Dear colleague,

If you Stark-tune two InAs dots through a cavity mode that holds one photon, so that both reach resonance at the same instant, the photon's fate depends on whether the dots come from the same side or from opposite sides. In the model below, opposite sides give one sweep rate at which the photon is absorbed with certainty, whereas in the slow limit it survives. Three states suffice to show this, and their solution carries over to any number of dots.

**The model.** Take one lossless mode of frequency $\omega$ and two dots, each a two-level system without decay or dephasing. Couple them in rotating-wave form, which conserves the number of excitations, and put in one excitation. In state $|0\rangle$ it is the photon; in state $|j\rangle$, $j=1,2$, it is an exciton in dot $j$. Each dot has its own gate, which ramps its exciton energy as $\hbar\omega+\beta_j t$ with $\beta_j\neq0$. The couplings $g_j$ to the mode are real and constant, and the dots are not coupled to each other. With energies measured from $\hbar\omega$,

$$
H(t)=\begin{pmatrix}0&g_1&g_2\\ g_1&\beta_1t&0\\ g_2&0&\beta_2t\end{pmatrix}. \tag{1}
$$

The three diagonal energies meet at $t=0$ and form a bow tie. We start with the photon at $t=-T$ and ask for its survival probability

$$
P_{00}=\lim_{T\to\infty}\left|\langle0|U(T,-T)|0\rangle\right|^2,
$$

where $U(t,t')$ is the evolution operator from $t'$ to $t$.

**Half of the sweep is enough.** The operator $Q=2|0\rangle\langle0|-1$ reverses the sign of the dot amplitudes, so $QH(t)Q=-H(-t)$. Hence, if $\psi(t)$ solves the Schrödinger equation, so does $Q\psi(-t)$. Writing $W=U(T,0)$, we get $U(-T,0)=QWQ$ and therefore $U(T,-T)=WQW^\dagger Q$. Since $Q|0\rangle=|0\rangle$,

$$
\langle0|U(T,-T)|0\rangle=2p(T)-1,\qquad p(T)=|\langle0|W|0\rangle|^2. \tag{2}
$$

The survival amplitude of the whole sweep is thus real. It is fixed by $p$, the survival probability of a photon that you put in at the crossing itself.

**Solving the half sweep.** The amplitudes obey

$$
i\hbar\dot c_0=\sum_j g_jc_j,\qquad i\hbar\dot c_j=\beta_jt\,c_j+g_jc_0,
$$

with $c_0(0)=1$ and $c_j(0)=0$. For $t>0$ introduce $\tau=t^2/2\hbar$ and $a=c_0/t$. With a prime for $d/d\tau$,

$$
i\hbar\,(a+2\tau a')=\sum_j g_jc_j,\qquad ic_j'=\beta_jc_j+g_ja. \tag{3}
$$

Let $A(s)=\int_0^\infty a\,e^{-s\tau}d\tau$ be the Laplace transform of $a$; it exists for $\mathrm{Re}\,s>0$ because $|c_0|\le1$. The second equation in (3) gives the transform of $c_j$ as $-ig_jA/(s+i\beta_j)$. Because $\tau a$ vanishes at $\tau=0$, the transform of $a+2\tau a'$ is $-A-2s\,dA/ds$. The first equation then becomes

$$
A+2s\frac{dA}{ds}=\frac{A}{\hbar}\sum_j\frac{g_j^2}{s+i\beta_j}.
$$

This is of first order and integrates by partial fractions. At small $\tau$ we have $a\simeq(2\hbar\tau)^{-1/2}$, so $A\simeq\sqrt{\pi/2\hbar s}$ at large $s$, which fixes the constant:

$$
A(s)=\sqrt{\frac{\pi}{2\hbar s}}\;\prod_j\left(1+\frac{i\beta_j}{s}\right)^{i\kappa_j},\qquad \kappa_j=\frac{g_j^2}{2\hbar\beta_j}. \tag{4}
$$

The powers take their principal values for $\mathrm{Re}\,s>0$. The dimensionless number $\kappa_j$ has the sign of the slope.

The behaviour at late times follows from the branch points of (4), through the rule that $s^{-\nu}$ is the transform of $\tau^{\nu-1}/\Gamma(\nu)$. At $s=-i\beta_j$ the exponent is imaginary. Such a point contributes a term of order $1/\tau$ to $a$, hence of order $1/t$ to $c_0$, and drops out as $t\to\infty$.

Near $s=0$ each factor of the product tends to $e^{-\pi|\kappa_j|/2}(|\beta_j|/s)^{i\kappa_j}$, for either sign of the slope. With $\kappa=\sum_j\kappa_j$, the transform there is proportional to $s^{-1/2-i\kappa}$, and

$$
c_0(t)\simeq\frac{\sqrt\pi}{\Gamma(\tfrac12+i\kappa)}\prod_j e^{-\pi|\kappa_j|/2}\,(|\beta_j|\tau)^{i\kappa_j}.
$$

The reflection formula of the gamma function gives $|\Gamma(\tfrac12+i\kappa)|^2=\pi/\cosh\pi\kappa$, so

$$
p(\infty)=\exp\Big(-\pi\sum_j|\kappa_j|\Big)\cosh\Big(\pi\sum_j\kappa_j\Big). \tag{5}
$$

The directions of the ramps enter through the signed sum in the hyperbolic cosine.

**The result for two dots.** Define

$$
x_j=e^{-2\pi|\kappa_j|}=\exp\left(-\frac{\pi g_j^2}{\hbar|\beta_j|}\right).
$$

For slopes of opposite sign, (5) equals $(x_1+x_2)/2$; for slopes of the same sign it equals $(1+x_1x_2)/2$. Equation (2) then gives

$$
P_{00}=\begin{cases}(1-x_1-x_2)^2,&\beta_1\beta_2<0,\\ (x_1x_2)^2,&\beta_1\beta_2>0.\end{cases} \tag{6}
$$

If you decouple the second dot, $x_2=1$ and both lines reduce to $x_1^2=\exp(-2\pi g_1^2/\hbar|\beta_1|)$. This is the Landau–Zener probability of staying in the initial diabatic state. The second line of (6) is therefore the product of two separate Landau–Zener probabilities. In the first line the amplitude is $x_1x_2-(1-x_1)(1-x_2)$, and the additional term can cancel the product.

A second check is the symmetric case $g_1=g_2=g$, $\beta_1=-\beta_2=\beta>0$. In the order $|1\rangle,|0\rangle,|2\rangle$, the Hamiltonian (1) is $\beta tS_z+\sqrt2\,gS_x$, with dimensionless spin-1 matrices, and the photon is the state $m=0$. The evolution is a rotation, which tilts the $z$ axis by some angle $\theta$.

A spin 1/2 under the same rotation has coupling $g/\sqrt2$ and slope difference $\beta$. Its Landau–Zener survival probability is $P=\exp(-\pi g^2/\hbar\beta)$, and this equals $\cos^2(\theta/2)$. The $m=0$ state of spin 1 survives with amplitude $\cos\theta=2P-1$. Thus $P_{00}=(2P-1)^2$, in agreement with (6) at $x_1=x_2=P$.

**The general statement.** No step from (2) to (5) used the number of dots. Take any number, with linear ramps that all cross the mode at $t=0$ and no coupling between dots, and let

$$
X_+=\prod_{\beta_j>0}\exp\left(-\frac{\pi g_j^2}{\hbar|\beta_j|}\right),\qquad X_-=\prod_{\beta_j<0}\exp\left(-\frac{\pi g_j^2}{\hbar|\beta_j|}\right),
$$

an empty product being 1. Writing the hyperbolic cosine in (5) as two exponentials gives $p(\infty)=(X_++X_-)/2$, and so

$$
P_{00}=(1-X_+-X_-)^2. \tag{7}
$$

The first line of (6) is the case $X_+=x_1$, $X_-=x_2$, and the second is the case $X_+=x_1x_2$, $X_-=1$. Two dots with opposite slopes form the smallest system in which both products differ from 1. They also reproduce every value of (7), since all dots of one sign act on $P_{00}$ as a single dot whose $g^2/|\beta|$ is the sum of theirs.

Now scale all slopes by a common factor. If coupled dots of both signs are present, the amplitude $X_++X_--1$ rises monotonically from $-1$ in the slow limit to $+1$ in the fast limit, and so has a single zero. If all slopes have one sign, it rises from 0 to 1 and has no zero at a finite rate.

**Numbers.** I assume model dots with equal couplings $g$ = 0.02 meV and a linear Stark shift $edF_j$, where $e$ is the elementary charge, $F_j$ the field at dot $j$ and $d$ = 0.5 nm an assumed dipole length. The numbers below belong to this model. Set $\beta_1=\beta>0$ and $x=e^{-\beta_0/\beta}$, with $\beta_0=\pi g^2/\hbar$ = 1.91 meV/ns. The last three columns give $P_{00}$ for three choices of the second ramp.

| $\beta$ (meV/ns) | $x$ | $\beta_2=-\beta/2$: $(1-x-x^2)^2$ | $\beta_2=+\beta/2$: $x^6$ | $\beta_2=-\beta$: $(2x-1)^2$ |
|---|---|---|---|---|
| 0.5 | 0.0220 | 0.956 | 1.12 × 10⁻¹⁰ | 0.914 |
| 1 | 0.148 | 0.689 | 1.06 × 10⁻⁵ | 0.495 |
| 2 | 0.385 | 0.218 | 0.00326 | 0.0529 |
| 4 | 0.620 | 2.95 × 10⁻⁵ | 0.0571 | 0.0580 |
| 8 | 0.788 | 0.167 | 0.239 | 0.331 |
| 16 | 0.888 | 0.456 | 0.489 | 0.601 |

For $\beta_2=-\beta/2$ the zero lies at $x=(\sqrt5-1)/2$, that is, at $\beta$ = 3.97 meV/ns. You would need a field ramp $\beta/ed$ of 79.3 kV/cm per ns on the first dot, and half of that, reversed, on the second. In the spin-1 case the zero lies at $x=1/2$, or $\beta$ = 2.75 meV/ns.

With opposite slopes the photon survives both slow and fast sweeps, and in between $P_{00}$ dips to zero, at $\beta$ = 2.75 meV/ns for $\beta_2=-\beta$ and at 3.97 meV/ns for $\beta_2=-\beta/2$. With slopes of the same sign, $\beta_2=+\beta/2$, it rises monotonically from 0 to 1 instead. The curves show (6) against the sweep rate $\beta$ for the three ramps of the table, at fixed $g$ = 0.02 meV.

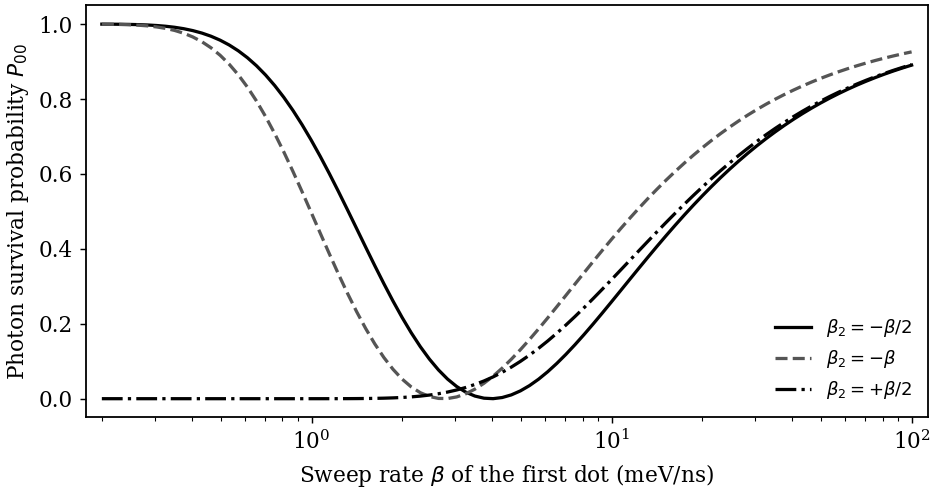

Finally, add to the pair with slopes $\beta$ and $-\beta/2$ a third dot with the same coupling and slope $2\beta$. Equation (7) now has $X_+=x^{3/2}$ and $X_-=x^2$. The zero moves to $x$ = 0.671, so you would find complete absorption at the faster rate $\beta$ = 4.79 meV/ns.